# Nitrogen-radical delivery through a recombining oxide

## The problem

**Lecturer:** A planar gate oxide of thickness $X$ = 50 nm on silicon carbide is exposed to a remote nitrogen plasma at 1100 °C. The plasma supplies neutral nitrogen atoms, the radicals, which diffuse into the oxide and either recombine on the way or are bound at the interface. We treat a model oxide with four assumed parameters.

| Quantity | Symbol | Assumed value |
|---|---|---|
| Radical diffusivity in the oxide | $D$ | 10⁻¹¹ cm² s⁻¹ |
| Radical lifetime against recombination | $\tau$ | 0.4 s |
| Interface reaction coefficient | $k$ | 2 × 10⁻⁵ cm s⁻¹ |
| Radical concentration just inside the free surface | $c_0$ | 10¹⁸ cm⁻³ |

The oxide contains no radicals until the plasma is switched on at time $t=0$. There are four questions.

- **(a)** What is the steady reaction flux $J$ at the interface?
- **(b)** What fraction of the radicals entering the oxide is bound at the interface in the steady state?
- **(c)** How long does it take to bind a nitrogen dose $N_*$ = 10¹⁴ cm⁻²?
- **(d)** Can $J$ be doubled by a faster interface reaction, and what oxide thickness would double it?

## The premises

**Student:** The temperature is among the data, but no activation energy is. Where does the temperature enter?

**Lecturer:** It enters through the four parameters, which are assumed for this temperature and held constant during the exposure. Every number we obtain therefore belongs to the model. We also take the oxide to be uniform and of fixed thickness, with the radicals moving by Fick's law and without drift.

**Student:** I object to the lifetime. If two mobile radicals have to meet in order to recombine, the loss rate goes as the square of their concentration, and no constant lifetime describes that.

**Lecturer:** Our premise is a different loss channel. The radicals recombine at fixed centres whose density and activity stay constant, so each radical has the same probability $1/\tau$ per unit time of being lost. At concentration $c$ the loss per unit volume and time is then $c/\tau$. Reactions between two mobile radicals are left out of the model, and the products of recombination take no further part.

**Student:** And what happens to a radical at the far side of the oxide?

**Lecturer:** The interface binds radicals at a rate per unit area equal to $k$ times the local concentration. Each radical consumed adds one nitrogen atom to the dose, none passes into the silicon carbide, and $k$ is independent of the dose already bound. A velocity times a concentration has the unit cm⁻² s⁻¹, as a flux must.

## (a) The steady flux

**Lecturer:** Let $x$ be the depth, with the free surface at $x=0$ and the interface at $x=X$. The flux $j=-D\,\partial c/\partial x$ counts as positive towards the interface. The content of a thin slice changes by inflow minus outflow minus recombination, which gives

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2}-\frac{c}{\tau}. \tag{1}$$

The boundary conditions are

$$c(0,t)=c_0,\qquad -D\left.\frac{\partial c}{\partial x}\right|_{x=X}=k\,c(X,t). \tag{2}$$

For the steady profile $c_s(x)$ the time derivative vanishes, so

$$\frac{d^2c_s}{dx^2}=\frac{c_s}{L^2},\qquad L=\sqrt{D\tau}. \tag{3}$$

We call $L$ the diffusion length.

**Student:** The function $c_0e^{-x/L}$ solves (3) and has the right value at the surface. Why is the answer not simply $kc_0e^{-X/L}$?

**Lecturer:** Test it against the second condition in (2). Your profile carries the flux $(D/L)\,c_s$ at every depth, while the interface consumes $k\,c_s(X)$. The two match if $k=D/L$, and for any other $k$ we need the growing exponential as well. Define two pure numbers,

$$a=\frac{X}{L},\qquad \beta=\frac{kL}{D},$$

the thickness in diffusion lengths and the ratio of the reaction velocity $k$ to the diffusion velocity $D/L$. Combine the two exponentials into hyperbolic functions of the distance from the interface:

$$c_s(x)=A\cosh\frac{X-x}{L}+B\sinh\frac{X-x}{L}.$$

Differentiating brings out a factor $-1/L$, whose sign cancels the one in Fick's law:

$$j_s(x)=\frac{D}{L}\left[A\sinh\frac{X-x}{L}+B\cosh\frac{X-x}{L}\right]. \tag{4}$$

At the interface $c_s=A$ and $j_s=DB/L$, so the reaction condition requires $B=\beta A$. The surface condition then reads $c_0=A(\cosh a+\beta\sinh a)$. The bracket is positive, so $A$ and $B$ are fixed uniquely, and $J=kA$ becomes

$$\boxed{J=\frac{kc_0}{\cosh(X/L)+(kL/D)\sinh(X/L)}} \tag{5}$$

**Student:** Then I need the length and the two pure numbers first. In nanometres, $D$ = 1000 nm² s⁻¹ and $k$ = 200 nm s⁻¹, which gives:

- $L^2$ = (1000 nm² s⁻¹)(0.4 s) = 400 nm², so $L$ = 20 nm;
- $D/L$ = 50 nm s⁻¹ = 5.00 × 10⁻⁶ cm s⁻¹;
- $a$ = (50 nm)/(20 nm) = 2.50;
- $\beta$ = (200 nm s⁻¹)/(50 nm s⁻¹) = 4.

The denominator of (5), which I call $F$, is 6.13 + 4 × 6.05 = 30.3. The concentration at the interface is $A=c_0/F$ = 3.30 × 10¹⁶ cm⁻³, and therefore

$J$ = (2 × 10⁻⁵ cm s⁻¹)(3.30 × 10¹⁶ cm⁻³) = **6.59 × 10¹¹ cm⁻² s⁻¹**.

How far off was my single exponential?

**Lecturer:** Divide it by (5) and write the hyperbolic functions as exponentials:

$$\frac{kc_0e^{-a}}{J}=Fe^{-a}=\frac{1+\beta}{2}+\frac{1-\beta}{2}\,e^{-2a}. \tag{6}$$

With our data the ratio is 2.49, so you would overestimate the flux. Here $\beta>1$, and the interface draws the concentration below the value your profile has at that depth. A thicker oxide does not remove the error, since the ratio tends to $(1+\beta)/2$ as $a$ grows.

## (b) The fraction delivered

**Student:** Without recombination the steady profile is a straight line, and the same flux $J_0$ crosses the oxide and feeds the reaction. Then $J_0=D(c_0-A)/X=kA$, and eliminating $A$ gives

$$J_0=\frac{kc_0}{1+kX/D}. \tag{7}$$

Your formula has $L$ multiplying the second term, and $L$ diverges with the lifetime. How can it reduce to mine?

**Lecturer:** As $L\to\infty$ at fixed $X$, $\cosh(X/L)\to1$ and $L\sinh(X/L)\to X$, so (5) goes over into (7). With our data $kX/D$ = 10 and $J_0$ = 1.82 × 10¹² cm⁻² s⁻¹. Recombination thus reduces the interface flux to $J/J_0$ = 36.3 % of that value.

**Student:** Is that percentage not already the fraction of radicals that survive the crossing?

**Lecturer:** It would be if the entering flux were the same in both cases, but we fixed the surface concentration, and the entering flux adjusts to it. Setting $x=0$ and $B=\beta A$ in (4) gives the net inflow,

$$J_{\mathrm{in}}=\frac{D}{L}A\,(\sinh a+\beta\cosh a). \tag{8}$$

Its value is (5.00 × 10⁻⁶ cm s⁻¹)(3.30 × 10¹⁶ cm⁻³) × 30.6 = 5.04 × 10¹² cm⁻² s⁻¹. That is 2.77 times $J_0$: recombination steepens the profile at the surface, so more radicals enter although fewer arrive. Since $J=\beta(D/L)A$, the delivered fraction is

$$\eta=\frac{J}{J_{\mathrm{in}}}=\frac{\beta}{\sinh a+\beta\cosh a}, \tag{9}$$

and here $\eta$ = 4/30.6 = **13.1 %**.

**Student:** Then the remaining 86.9 % must be accounted for by recombination inside the film.

**Lecturer:** The steady form of (1) is $dj_s/dx=-c_s/\tau$. Integrating it across the oxide gives the balance

$$J_{\mathrm{in}}-J=\frac{M}{\tau},\qquad M=\int_0^Xc_s\,dx, \tag{10}$$

where $M$ is the number of mobile radicals stored per unit area. Its value is $M$ = (0.4 s)(4.38 × 10¹² cm⁻² s⁻¹) = 1.75 × 10¹² cm⁻².

## (c) The exposure time

**Lecturer:** At the steady flux, the required dose takes

$N_*/J$ = (10¹⁴ cm⁻²)/(6.59 × 10¹¹ cm⁻² s⁻¹) = 151.7 s.

**Student:** But the oxide starts empty, so at first the interface receives less than $J$. We have not shown that the steady state is reached, or how much time is lost in reaching it.

**Lecturer:** Both follow from the deficit $u(x,t)=c_s(x)-c(x,t)$. By linearity it obeys (1) and the same interface condition, with $u=0$ at the free surface and $u=c_s>0$ inside the oxide at the start. For positive $D$, $\tau$ and $k$, the maximum principle for the diffusion equation keeps $u\ge0$ at later times. Because $u$ vanishes at $x=0$, its slope there cannot be negative.

Now define the total deficit $U(t)=\int_0^Xu\,dx$, which starts at $U(0)=M$. Integrating (1) for $u$ over the thickness gives

$$\frac{dU}{dt}=-k\,u(X,t)-D\left.\frac{\partial u}{\partial x}\right|_{x=0}-\frac{U}{\tau}. \tag{11}$$

None of the three terms on the right, taken with its sign, is positive.

**Student:** So I may drop any two of them and get an inequality. Keeping the last gives $dU/dt\le-U/\tau$, hence $U\le Me^{-t/\tau}$, and the total deficit dies away at least as fast as a radical population with lifetime $\tau$. That still leaves the nitrogen that the interface missed in the meantime.

**Lecturer:** Keep the first term instead and integrate over time:

$$0\le\int_0^tk\,u(X,t')\,dt'\le M-U(t)\le M.$$

The dose bound by time $t$ is $N(t)=\int_0^tk\,c(X,t')\,dt'$, which equals $Jt$ minus that integral. Hence $Jt-M\le N(t)\le Jt$, and the time $t_*$ at which the dose reaches $N_*$ satisfies

$$\frac{N_*}{J}\le t_*\le\frac{N_*+M}{J}. \tag{12}$$

The width of this interval is $M/J$ = (1.75 × 10¹² cm⁻²)/(6.59 × 10¹¹ cm⁻² s⁻¹) = 2.66 s. The exposure therefore lasts **between 151.7 s and 154.3 s**, and the start-up adds at most 1.8 % to the steady estimate.

## (d) Doubling the flux

**Student:** The coefficient $k$ stands in the numerator of (5). Why not double the flux by making the interface more reactive?

**Lecturer:** It stands in the denominator too, because a faster reaction lowers the concentration that feeds it. Invert (5):

$$\frac{c_0}{J}=\frac{\cosh a}{k}+\frac{L}{D}\sinh a. \tag{13}$$

Raising $k$ shrinks the first term and leaves the second unchanged. The flux therefore rises monotonically towards the ceiling

$$J_\infty=\frac{Dc_0}{L\sinh a},\qquad \frac{J_\infty}{J}=1+\frac{\coth a}{\beta}. \tag{14}$$

Here $J_\infty$ = (5.00 × 10⁻⁶ cm s⁻¹)(10¹⁸ cm⁻³)/6.05 = 8.26 × 10¹¹ cm⁻² s⁻¹, which is 1.25 times the present flux. That factor is below 2, so **no increase of $k$ can double $J$** while the other parameters stay fixed.

**Student:** Then we thin the oxide. By (7), halving the thickness would raise $J_0$ by a factor of 1.83, which is still short of 2. Must we remove more than half of the film?

**Lecturer:** Equation (7) omits recombination, which a thinner film also reduces. By (5), halving the thickness raises $J$ by a factor of 3.66, more than we need. To double $J$ at fixed $L$ and $\beta$, we require a reduced thickness $a_2$ with

$$\cosh a_2+\beta\sinh a_2=G,\qquad G=\frac{F}{2}.$$

Here $G$ = 15.2. With $y=e^{a_2}$ the condition becomes the quadratic

$$(1+\beta)\,y^2-2Gy+(1-\beta)=0.$$

A positive thickness requires $y>1$. At $y=1$ the left side equals $2(1-G)$, which is negative, so one root lies above 1 and the other below. Taking the larger root gives

$$X_2=L\ln\frac{G+\sqrt{G^2+\beta^2-1}}{1+\beta}. \tag{15}$$

With our data $X_2$ = (20 nm) × ln(6.16) = **36.4 nm**.

**Student:** So removing 13.6 nm doubles the flux. Is that amount set by the diffusion length rather than by the thickness?

**Lecturer:** Equation (6) shows that it is when $a$ is large, for then

$$J\simeq\frac{2kc_0}{1+\beta}\,e^{-X/L}.$$

In that limit each reduction of the thickness by $L\ln2$ doubles the flux. For our model $L\ln2$ = 13.9 nm, which differs by 1.7 % from the reduction found from (15).

The flux $J$ joins this exponential, a straight line on the logarithmic scale, once the thickness exceeds about one diffusion length, and it falls ever further below the flux $J_0$ without recombination. The curves show the steady interface flux against $X$ for our values of $D$ and $c_0$, with $\tau$ = 0.4 s except in $J_0$ and $k$ = 2 × 10⁻⁵ cm s⁻¹ except in the ceiling $J_\infty$. At the present 50 nm even that ceiling lies below the line marking twice the present flux, whereas $J$ itself reaches the line when the oxide is thinned to $X_2$ = 36.4 nm.

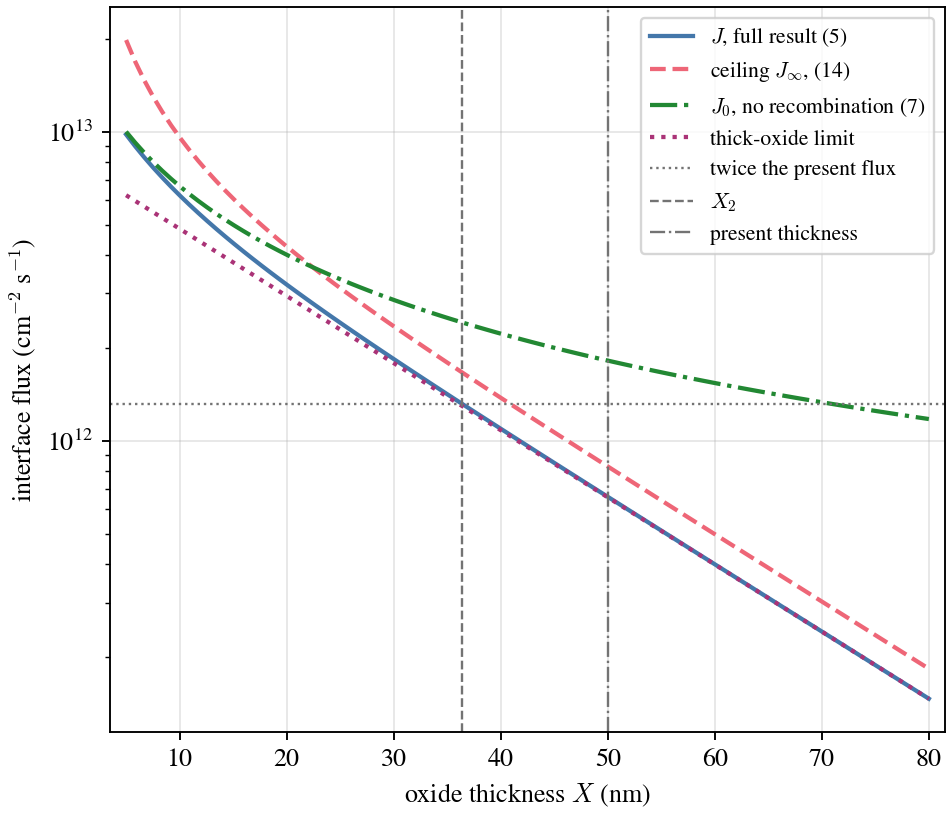

